SOLUTION KEY: QUADRATIC SOLITONS IN A PERIODICALLY POLED CRYSTAL

QUESTION

A continuous beam of vacuum wavelength 1550 nm and its second harmonic travel along z in a lossless model ferroelectric crystal with periodically inverted domains. The fields depend on one transverse coordinate X.

(a) Reduce the stationary envelope equations to
w″ − w + wv = 0, v″ − av + w²/2 = 0. [4 marks]

(b) By two independent methods, show that the localised solution with w ≥ 0 at a = 1 is
w = (3/√2) sech²(x/2), v = (3/2) sech²(x/2),
and that for a → ∞ the harmonic follows v = w²/(2a) while w is a Kerr soliton. Find the effective Kerr coefficient n₂ and its sign. [12 marks]

(c) State what each method assumes, and evaluate the model. [4 marks]

Localised means that w, v and their first derivatives vanish as x → ±∞, fast enough for the integrals below to converge. The trivial solution w = v = 0 is excluded. The origin of x is the centre of the soliton.

PART (a): THE REDUCED EQUATIONS

Conventions. The real field is
E = ½[A exp(ik_F z − iωt) + B exp(ik_H z − 2iωt)] + complex conjugate.
The indices F and H denote fundamental and harmonic, n_F and n_H are refractive indices, k₀ = ω/c = 2π/λ, k_F = n_F k₀ and k_H = 2n_H k₀. The nonlinear polarisation is 2ε₀d(z)E². Its amplitudes are 2ε₀d BA* at ω and ε₀d A² at 2ω, apart from propagation phases.

The domains have equal lengths, so d(z) = d₀ sgn(cos Gz), with G = 2π/Λ and poling period Λ. The Fourier coefficient of exp(±iGz) is d_eff = 2d₀/π. Keep the harmonic of the grating that compensates most of k_H − 2k_F, and define the remaining mismatch as

Δk = 2k_F − k_H + G.

In the paraxial approximation the wave equation becomes

i ∂A/∂z + (1/2k_F) ∂²A/∂X² + κ_F BA* exp(−iΔk z) = 0,
i ∂B/∂z + (1/2k_H) ∂²B/∂X² + κ_H A² exp(iΔk z) = 0,

with κ_F = k₀d_eff/n_F and κ_H = k₀d_eff/n_H.

Insert A = U(X) exp(iβz) and B = V(X) exp(i(2β + Δk)z), with real U and V. All phases cancel:

U″/(2k_F) − βU + κ_F UV = 0,
V″/(2k_H) − (2β + Δk)V + κ_H U² = 0.

For β > 0 put σ = k_H/k_F and

x = X/X₀, X₀ = 1/√(2k_Fβ),
w = √(2σκ_Fκ_H) U/β, v = κ_F V/β.

The stated equations follow, with

a = σ(2 + Δk/β).

PART (b), METHOD 1: DIFFERENCE FUNCTION AND QUADRATURE

Step 1. Ratio of the two waves at a = 1.
Let p = w/√2. Then
p″ − p + pv = 0, v″ − v + p² = 0.
Subtract the first equation from the second. The difference u = v − p obeys
u″ − u − pu = 0.
Multiply by u and integrate over all x. The boundary term from the integration by parts vanishes, so
∫[u′² + (1 + p)u²] dx = 0.
Since p ≥ 0, no part of the integrand is negative. Hence u = 0 and w = √2 v.

Step 2. Profile at a = 1.
Both equations are now v″ − v + v² = 0. Multiply by 2v′ and integrate. The constant vanishes because v and v′ vanish at infinity:
v′² = v²(1 − 2v/3).
At the positive maximum v′ = 0, so v(0) = 3/2. For x > 0,
v′ = −v√(1 − 2v/3).
Set t = √(1 − 2v/3). Then v = (3/2)(1 − t²), dv = −3t dt, and
dx = −dv/(vt) = 2 dt/(1 − t²).
With t = 0 at x = 0 this gives t = tanh(x/2). Therefore

v = (3/2) sech²(x/2), w = (3/√2) sech²(x/2).

Reflection in x = 0 supplies the other half.

Step 3. Cascading limit.
Put w = √a W. The equations become
W″ − W + Wv = 0, v″/a − v + W²/2 = 0.
Let a → ∞ while W and v tend to smooth non-zero limits and v″ stays bounded. The second equation gives v = W²/2, which is v = w²/(2a). The first becomes
W″ − W + W³/2 = 0.
This is the stationary equation of a focusing Kerr medium. Its first integral for a localised solution is
W′² = W²(1 − W²/4).
The maximum is W(0) = 2. With t = √(1 − W²/4) one finds dx = dt/(1 − t²), so t = tanh x and W = 2 sech x. To leading order in 1/a,

w = 2√a sech x, v = 2 sech²x.

For this v, v″/v = 4 − 6 sech²x, which lies between −2 and 4. The dropped term v″ is therefore at most 4/a of av in magnitude.

At a = 1 the two waves have the same shape, whereas in the cascading limit the harmonic is narrower than the fundamental. The plot shows w/√a and v against x for the exact soliton at a = 1 and for the leading-order solution as a → ∞. In the limit both curves peak at 2, while at a = 1 the fundamental is higher than the harmonic by the factor √2 everywhere.

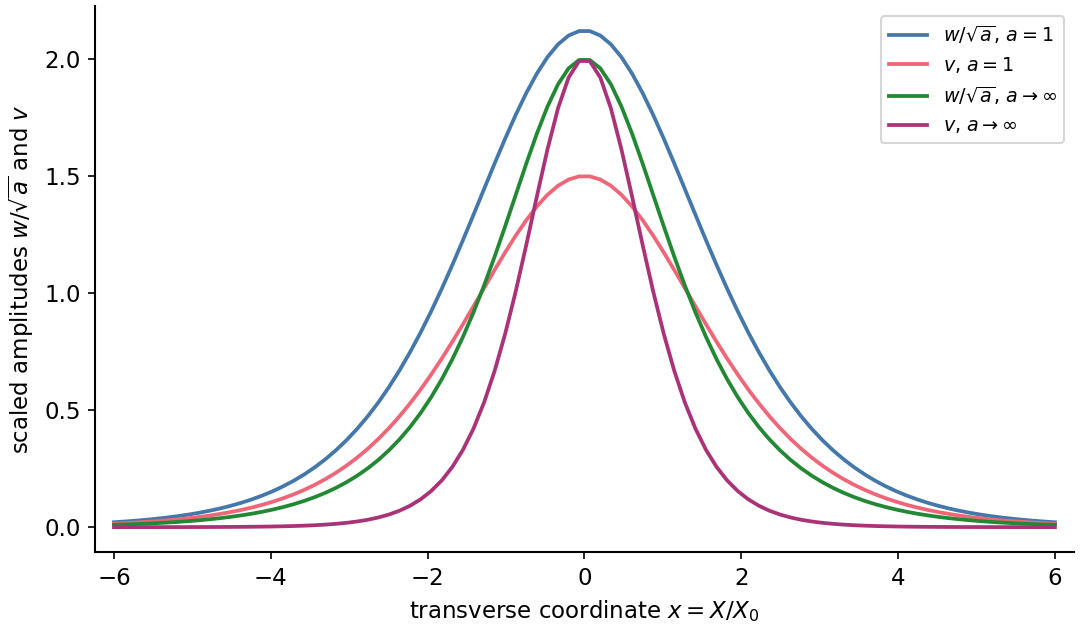

Step 4. Kerr coefficient.
Take a stationary wave without transverse variation. The harmonic equation then gives, for either sign of Δk + 2β,
V = κ_H U²/(Δk + 2β).
The harmonic shifts the wavenumber of the fundamental by κ_F V. An index change n₂I shifts it by k₀n₂I, where I = ½ε₀cn_F U² is the intensity of the fundamental. For |Δk| ≫ 2|β|, equating the shifts yields
½k₀n₂ε₀cn_F = κ_Fκ_H/Δk,
and hence

n₂ = 4π d_eff²/(ε₀cλ n_F² n_H Δk).

Thus n₂ is proportional to d_eff²/Δk and has the sign of Δk in the convention above.

The sign decides whether the Kerr equation has a bright soliton. With γ = κ_Fκ_H/Δk, the first integral of that equation is
U′²/(2k_F) = βU² − γU⁴/2.
At a peak U₀ the left side vanishes, so β = γU₀²/2. In the tail U → 0, and U′² ≥ 0 requires β ≥ 0. A bright soliton therefore needs γ > 0, that is Δk > 0. For Δk < 0 the effective medium is self-defocusing.

PART (b), METHOD 2: INTEGRAL INEQUALITIES, GREEN FUNCTION AND TAIL SERIES

Step 1. Ratio of the two waves at a = 1.
Define the scalar product ⟨f,g⟩ = ∫(f′g′ + fg) dx and let J = ∫w²v dx. Multiply each equation by w or by v and integrate by parts:

⟨w,w⟩ = J, ⟨v,v⟩ = J/2,
⟨w,v⟩ = ∫wv² dx = ½∫w³ dx.

Write w²v = w^(3/2) · w^(1/2)v. The Cauchy–Schwarz inequality gives
J ≤ √(∫w³ dx · ∫wv² dx) = √2 ⟨w,v⟩.
The same inequality for the scalar product gives
⟨w,v⟩ ≤ √(⟨w,w⟩⟨v,v⟩) = J/√2.
The two bounds are compatible only if both are equalities. Equality in the second makes w and v proportional. Their norms and the positive sign of ⟨w,v⟩ fix w = √2 v.

Step 2. Profile at a = 1.
The remaining equation is v″ − v + v² = 0. Expand its decaying tail as
v = Σ c(n)yⁿ, n ≥ 1, y = exp(−x).
Comparison of powers gives
(n² − 1)c(n) = −Σ c(j)c(n − j), with j from 1 to n − 1.
The coefficient c(1) is free and positive, because v > 0. A shift of x sets it to 6. Then
c(n) = 6(−1)^(n+1) n.
To prove this by induction, use Σ j(n − j) = n(n² − 1)/6. The right side of the recursion is
−6²(−1)ⁿ n(n² − 1)/6 = (n² − 1) · 6(−1)^(n+1) n,
as required. For y < 1 the series sums to
v = 6y/(1 + y)² = (3/2) sech²(x/2).
The closed form is analytic for all real x and continues the solution through y = 1. Multiplication by √2 gives w.

Step 3. Cascading limit.
For a > 0, the localised solution of the harmonic equation is
v(x) = (1/(4√a)) ∫ exp(−√a|x − y|) w²(y) dy,
where y is now an integration variable. With w = √a W and y = x + s/√a,
v(x) = ¼ ∫ exp(−|s|) W²(x + s/√a) ds.
Let M be a bound on |(W²)″| that does not depend on a. In the Taylor expansion of W² about x, the linear term integrates to zero. Since ∫exp(−|s|)s² ds = 4,
|v − W²/2| ≤ M/(2a).
Hence v → W²/2 as a → ∞, and the limiting W obeys W″ − W + W³/2 = 0.

Expand its tail as W = Σ W(n) exp(−nx), n ≥ 1:
(n² − 1)W(n) = −½ Σ W(i)W(j)W(l), with i + j + l = n.
A shift of x sets W(1) = 4. Even coefficients vanish by induction, since three odd indices cannot have an even sum. For n = 2k + 1 there are k(k + 1)/2 ordered triples of odd indices. The choice W(2k + 1) = 4(−1)^k turns the right side into
−½ · 4³(−1)^(k−1) k(k + 1)/2 = 4k(k + 1) · 4(−1)^k,
which equals the left side because n² − 1 = 4k(k + 1). The sum is
W = 4exp(−x)/(1 + exp(−2x)) = 2 sech x.
This again gives w = 2√a sech x and v = w²/(2a).

Step 4. Kerr coefficient.
Now follow plane waves along z, with B = 0 at z = 0. To lowest order in the coupling, A is constant while the harmonic is driven:
B = κ_H A²[exp(iΔk z) − 1]/Δk.
Insertion into the equation for the fundamental gives
dA/dz = i(κ_Fκ_H/Δk)|A|²A[1 − exp(−iΔk z)].
Over one period 2π/|Δk| the oscillating term averages to zero. The average is
dA/dz = i(κ_Fκ_H/Δk)|A|²A.
A Kerr medium gives dA/dz = ik₀n₂I A with I = ½ε₀cn_F|A|². Comparison yields

n₂ = 4π d_eff²/(ε₀cλ n_F² n_H Δk),

for either sign of Δk. It agrees with Method 1.

PART (c): ASSUMPTIONS

Both methods assume paraxial continuous waves, one transverse dimension, no loss, no walk-off, no intrinsic cubic nonlinearity, and one retained harmonic of the domain grating. Both treat localised real profiles with w ≥ 0.

Method 1 assumes in its limit a → ∞ that v″ stays bounded. Its Kerr coefficient assumes a stationary wave with |Δk| ≫ 2|β|.

Method 2 assumes that the tails have convergent expansions in decaying exponentials. Its limit assumes that W converges with its first two derivatives to a non-zero profile and that (W²)″ has a bound independent of a. Its Kerr coefficient assumes no harmonic at the input, a fundamental that is constant to lowest order over one period, and an average over that period.

PART (c): NUMERICAL EVALUATION OF THE MODEL

The model has an assumed coefficient d₀ = 0.02 nm/V and assumed indices n_F = 2.1 and n_H = 2.2. Thus d_eff = 0.0127 nm/V. Let β = 0.1 mm⁻¹ for both solitons, which gives them the same length unit X₀ = 24.2 µm.

Exact soliton, a = 1:
Δk = (1/σ − 2)β = −0.152 mm⁻¹
Λ = 2π/(k_H − 2k_F + Δk) = 7.751 µm
Peak intensity of the fundamental: w(0)² = 9/2 gives U₀² = 9β²/(4σκ_Fκ_H) and I₀ = 5.19 × 10⁶ W/cm².

Cascading soliton, with Δk = 10 mm⁻¹:
a = 214
Λ = 7.656 µm
n₂ = 5.10 × 10⁻¹⁴ cm²/W
Peak intensity of the fundamental: w(0)² = 4a gives U₀² = 2β(2β + Δk)/(κ_Fκ_H) and I₀ = 9.86 × 10⁸ W/cm².

Here 4/a = 0.019 bounds the dropped term v″ relative to av, and 2β/Δk = 0.020 is the relative correction to Δk in the Kerr coefficient. Reversing the sign of Δk gives n₂ = −5.10 × 10⁻¹⁴ cm²/W. At equal β the ratio of the two peak intensities is 8a/9 = 190.